# Why does a stacked inverter's output first move the wrong way?

## Question

I have a complementary inverter in which the p-channel and n-channel transistors are stacked vertically. They share one gate and one drain contact, so a lot of capacitance $C_{gd}$ couples the input to the output. The rest of the output's capacitance is $C_L$. The input is low and the output sits at $V_{DD}$. I then step the input up by $V_{DD}$, faster than the transistors can supply charge.

The output should fall, but first it rises above the supply rail. How large is this overshoot, and can it be derived in two ways that do not lean on each other? What does each derivation assume?

## Answer

The output rises above $V_{DD}$ by

$$\boxed{\;\delta=V_{DD}\,\frac{C_{gd}}{C_{gd}+C_L}\;}$$

The first derivation follows the currents through a finite input ramp and then shortens the ramp. The second compares two electrostatic states of the same set of conductors and contains no time at all.

### Conventions

Potentials are measured from the ground rail. The input (gate) potential is $V_i$ and the output (shared drain) potential is $V_o$. The supply rail stays at $V_{DD}$.

$C_{gd}$ is the whole capacitance between the common gate and the output node:

$$C_{gd}=C_n+C_p+C_x .$$

Here $C_n$ and $C_p$ are the gate-drain capacitances of the two transistors, and $C_x$ is the direct coupling between the gate metal and the shared-drain contact. The three add because they connect the same two nodes.

$C_L$ is the capacitance from the output to all nodes whose potentials stay fixed during the step, including both rails. It does not contain $C_{gd}$. Two abbreviations will save space:

$$C_\Sigma=C_{gd}+C_L,\qquad \kappa=\frac{C_{gd}}{C_\Sigma}.$$

The capacitances are constants. Before the step $V_i=0$ and $V_o=V_{DD}$. The quantity wanted is the excursion $x=V_o-V_{DD}$.

---

## Derivation 1: current balance during a ramp

**Step 1: the node equation.** Let $I(t)$ be the net conduction current that the two transistors deliver into the output node. This current charges the output side of the capacitances:

$$C_{gd}\,\frac{d(V_o-V_i)}{dt}+C_L\,\frac{dV_o}{dt}=I(t).$$

The fixed potentials at the far side of $C_L$ have no time derivative, so it does not matter how $C_L$ is divided between the rails. Collecting the terms in $V_o$ gives

$$C_\Sigma\,\frac{dx}{dt}=C_{gd}\,\frac{dV_i}{dt}+I(t).$$

**Step 2: integrate over the ramp.** The input rises from 0 to $V_{DD}$ between $t=0$ and $t=t_r$. With $x(0)=0$,

$$x(t_r)=\kappa V_{DD}+\frac{1}{C_\Sigma}\int_0^{t_r}I(t)\,dt .$$

The first term depends on the height of the input step and not on its shape. The second is the charge supplied by the transistors, divided by the total capacitance of the node.

**Step 3: shorten the ramp.** Suppose the magnitude of the transistor current stays below some finite $I_m$ for all the ramps considered. Then

$$\left|x(t_r)-\kappa V_{DD}\right|\le\frac{I_m t_r}{C_\Sigma}.$$

The right-hand side vanishes as $t_r\to0$. Therefore

$$x(t_r)\to\kappa V_{DD}=V_{DD}\,\frac{C_{gd}}{C_{gd}+C_L}=\delta .$$

This completes the derivation. No current-voltage law was needed, because a finite current transfers no charge in zero time.

### The slower ramp cannot overshoot further

Let each transistor's conduction current flow from the higher to the lower potential of its two ends. While $x>0$, the output is above both rails, so both transistors take charge out of it and $I\le0$.

Choose a time $t$ at which $x(t)>0$, and let $t_0$ be the last earlier time at which $x=0$. Integrating the node equation from $t_0$ to $t$ gives

$$x(t)=\kappa\,[V_i(t)-V_i(t_0)]+\frac1{C_\Sigma}\int_{t_0}^{t}I\,dt'\le\kappa V_{DD},$$

because $V_i$ stays between 0 and $V_{DD}$. The divider value is thus an upper bound for every such input waveform, and Step 3 shows that fast ramps approach it.

### How fast is fast?

A simple model makes the condition quantitative. Let the p-channel transistor keep a constant conductance $G$ to the supply rail during the ramp, and let the n-channel transistor carry no current. Then $I=-Gx$. For a linear ramp,

$$C_\Sigma\frac{dx}{dt}+Gx=\frac{C_{gd}V_{DD}}{t_r}.$$

With $\tau=C_\Sigma/G$ and $x(0)=0$, the solution for $0\le t\le t_r$ is

$$x(t)=\frac{C_{gd}V_{DD}}{G\,t_r}\left(1-e^{-t/\tau}\right).$$

It grows until the ramp ends. If $G$ is kept afterwards, $x$ then decays as $e^{-(t-t_r)/\tau}$. The peak is therefore at $t=t_r$:

$$x_{\rm peak}=\kappa V_{DD}\,\frac{1-e^{-s}}{s},\qquad s=\frac{t_r}{\tau}.$$

The last factor is the average of $e^{-y}$ over $0<y<s$. It tends to 1 as $s\to0$ and decreases as $s$ grows.

There is also a simple bound on the loss of overshoot. Since the conductance removes charge, $x(t)\le\kappa V_{DD}\,t/t_r$ during the ramp. The charge removed is then at most $G\kappa V_{DD}t_r/2$. Dividing by $C_\Sigma$ shows that the peak lies below $\delta$ by at most the fraction $s/2$. In this model, "before the transistors can supply charge" means $t_r\ll\tau$.

---

## Derivation 2: reciprocity between two charge states

This route starts from the electric field around the gate, the output and the other conductors. It uses neither the node equation nor a ramp.

**Step 1: a relation between two states.** Let the space between the conductors be filled with linear dielectrics of scalar permittivity $\varepsilon(\mathbf r)$, which may differ from layer to layer. Let the ground conductor enclose the whole arrangement. Consider *changes* of potential and charge, so that fixed charges in the dielectrics cancel. Between the conductors, each change of potential $\varphi$ obeys

$$\nabla\cdot(\varepsilon\nabla\varphi)=0 .$$

Take two such changes, $A$ and $B$. Their equations imply

$$\nabla\cdot\left(\varphi_A\,\varepsilon\nabla\varphi_B-\varphi_B\,\varepsilon\nabla\varphi_A\right)=0,$$

because the two terms $\varepsilon\nabla\varphi_A\cdot\nabla\varphi_B$ cancel. Integrate over the space between the conductors and apply the divergence theorem. At dielectric interfaces, $\varphi$ and the normal component of $\varepsilon\nabla\varphi$ are continuous, so the interfaces contribute nothing. What remains are the conductor surfaces.

On conductor $k$ the potential change has one value $V_k$. With the normal $n$ pointing from the conductor into the dielectric, its charge change is

$$Q_k=-\oint_k\varepsilon\,\frac{\partial\varphi}{\partial n}\,dS .$$

The integral therefore becomes Green's reciprocity relation,

$$\sum_k V_k^A Q_k^B=\sum_k V_k^B Q_k^A .$$

**Step 2: state A, the fast step.** The gate potential changes by $V_{DD}$. The rails and other fixed nodes do not change. The output potential changes by the unknown $\delta$. Its net charge does not change, because no transistor has supplied any:

$$V_g^A=V_{DD},\qquad V_o^A=\delta,\qquad Q_o^A=0 .$$

**Step 3: state B, a test state.** Raise the output by an arbitrary nonzero potential $u$ and hold the gate and every other conductor at zero. The output then faces the gate through $C_{gd}$ and everything else through $C_L$, so

$$V_o^B=u,\qquad Q_o^B=(C_{gd}+C_L)\,u,\qquad Q_g^B=-C_{gd}\,u .$$

The gate charge is negative because it is the charge induced by the positive output.

**Step 4: combine them.** In the sum $\sum_k V_k^BQ_k^A$, the output is the one conductor with a nonzero test potential, and its charge change in state $A$ is zero. The whole sum vanishes. In the other sum, the gate and the output contribute:

$$0=V_{DD}\,(-C_{gd}u)+\delta\,(C_{gd}+C_L)\,u .$$

Dividing by $u$ and solving for $\delta$ gives

$$\delta=V_{DD}\,\frac{C_{gd}}{C_{gd}+C_L}.$$

This is the result of the first derivation.

The relation can also be read as

$$\frac{\delta}{V_{DD}}=-\frac{Q_g^B}{Q_o^B}.$$

Put a test charge on the output while everything else is held at zero. The fraction of the balancing charge that appears on the gate equals the fraction of an input step that appears on the output. Capacitances from the gate to other fixed nodes do not enter.

### A geometry where the fields can be written down

Take a one-dimensional model with parallel plates of area $S$. The gate is at $z=0$, a thin output plate is at $z=d_1$, and a grounded plate is at $z=d_1+d_2$. The two gaps have permittivities $\varepsilon_1$ and $\varepsilon_2$. No flux crosses the side walls, so they add nothing to the surface integral.

The capacitances are

$$C_{gd}=\frac{\varepsilon_1S}{d_1},\qquad C_L=\frac{\varepsilon_2S}{d_2},$$

and the overshoot becomes

$$\delta=V_{DD}\,\frac{\varepsilon_1d_2}{\varepsilon_1d_2+\varepsilon_2d_1}.$$

This can be checked from the fields. In state $A$ the potential runs linearly from $V_{DD}$ to $\delta$ and then to 0. In state $B$ it runs from 0 to $u$ and then to 0. The integral of $\varepsilon\,\varphi_A'\varphi_B'$ across both gaps is

$$\frac{\varepsilon_1(\delta-V_{DD})u}{d_1}+\frac{\varepsilon_2\,\delta\,u}{d_2}.$$

Multiplied by $S$, this integral equals $\sum_kV_k^BQ_k^A$, which is zero in Step 4. Setting it to zero returns the same $\delta$. In this geometry, a thinner gap between gate and output, or a higher permittivity in that gap, increases the overshoot.

---

## Numbers for a model inverter

Consider a model stacked inverter with a supply of 0.7 V. The assumed couplings are $C_n=$ 0.03 fF, $C_p=$ 0.03 fF and $C_x=$ 0.06 fF. The assumed load is $C_L=$ 0.48 fF. These values describe the model and no particular device.

The total coupling is $C_{gd}=$ 0.120 fF, and the fast-step overshoot is

$\delta=$ 0.140 V.

The output peaks at 0.840 V. Without the direct shared-drain term $C_x$, the overshoot would be 0.0778 V.

For the finite ramp, take an assumed p-channel conductance of 0.05 mA/V. The response time is then $\tau=$ 12 ps, and the formula for $x_{\rm peak}$ gives:

| Rise time $t_r$ (ps) | $t_r/\tau$ | Peak overshoot (V) |
|---:|---:|---:|
| limit 0 | 0 | 0.140 |
| 2 | 0.167 | 0.129 |
| 10 | 0.833 | 0.0950 |
| 50 | 4.17 | 0.0331 |

The bound $s/2$ also gives a sufficient rise time for a chosen accuracy. To keep the peak within 5 % of $\delta$ in this model, it is enough that $t_r\le$ 1.20 ps.

The plot below shows the peak overshoot against the rise time for the linear ramp, with $V_{DD}=$ 0.7 V, $C_{gd}=$ 0.120 fF, $C_L=$ 0.48 fF and a constant p-channel conductance of 0.05 mA/V. For rise times far below $\tau$ the curve approaches the capacitive-divider value $\delta$ from below. At $t_r=\tau$ the peak has dropped to 63 % of $\delta$, and it keeps falling for slower ramps.

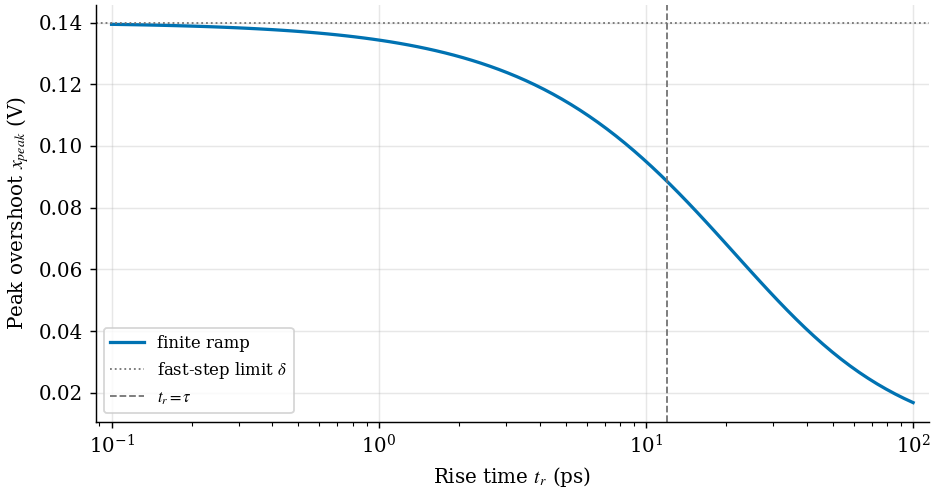

## Consequences

**The opposite step.** If the input falls from $V_{DD}$ to 0 while the output starts at 0, the input change is $-V_{DD}$. Both derivations then give an output change of $-\delta$. The output undershoots the ground rail by the same amount.

**Voltages across the transistors.** Just after the rising step, the n-channel transistor has $V_{DD}+\delta$ between drain and source. The p-channel transistor has its drain above its source by $\delta$, so any current it conducts flows back into the supply.

**Charge drawn from the input source.** The voltage across $C_{gd}$ changes in magnitude by $V_{DD}-\delta$. The charge delivered to this coupling is

$$C_{gd}(V_{DD}-\delta)=\frac{C_{gd}C_L}{C_{gd}+C_L}\,V_{DD}.$$

During the fast step, the input source therefore sees $C_{gd}$ and $C_L$ in series. In the model, this part of the input capacitance is 0.0960 fF.

**Where the factor 2 comes from.** The transistors must afterwards bring the output from $V_{DD}+\delta$ down to 0 with the input held at $V_{DD}$. The net charge to remove is

$$C_\Sigma(V_{DD}+\delta)=(C_L+2C_{gd})\,V_{DD}.$$

For the full transition, $C_{gd}$ counts twice. It counts once in the divider, because the divider describes the output before this charge is removed. The model's effective capacitance for the full transition is 0.720 fF.

**A limit on the coupling.** Requiring $\delta\le fV_{DD}$, with $0<f<1$, is equivalent to

$$C_{gd}\le\frac{f}{1-f}\,C_L .$$

For a limit of $f=$ 10 %, the model load permits $C_{gd}$ up to 0.0533 fF. The two transistor terms $C_n+C_p$ exceed this value even without $C_x$. At the full coupling, the load would have to be at least 1.08 fF to meet the limit.

---

## What each route assumes

**Both routes** assume that:

- the output node has a single potential, and so does the gate;
- the input source imposes the full step $V_{DD}$ on the gate;
- the rails and all other nodes coupled to the output keep their potentials during the step;
- $C_{gd}$ and $C_L$ are constant over the voltages traversed;
- the fields are quasi-static, so that potentials and capacitances describe them.

**Derivation 1** also assumes that charge reaches the output node through the capacitances and the transistor channels and by no other path. It needs a finite bound on the transistor current as the ramp is shortened. It does not assume in advance that the output charge is fixed: that condition emerges in the limit $t_r\to0$. It takes the capacitances as terminal quantities and needs no geometry.

The upper bound on slower ramps needs the further premise about the direction of the transistor currents. The formula for $x_{\rm peak}$ needs a linear ramp, a constant p-channel conductance and no n-channel current. Neither premise enters the boxed result.

**Derivation 2** assumes from the start that the net charge on the output does not change. It also assumes linear dielectrics with scalar permittivity. Any semiconductor region whose charge changes must be counted as part of one of the conductors, at that conductor's potential change. In return, it needs no current law and no input waveform, and it ties the overshoot to the geometry. It cannot say how short the rise time must be, since time does not appear in it.

**If the capacitances depend on voltage**, the current balance still works with charge functions. Let $q_g(V_o-V_i)$ be the output-side charge on the gate coupling and $q_L(V_o)$ the charge on the load. With no charge supplied, $\delta$ follows from

$$q_g(\delta)-q_g(V_{DD})+q_L(V_{DD}+\delta)-q_L(V_{DD})=0 .$$

For $q_g(V)=C_{gd}V$ and a load charge of slope $C_L$, this becomes $C_{gd}(\delta-V_{DD})+C_L\delta=0$, which is the capacitive divider again.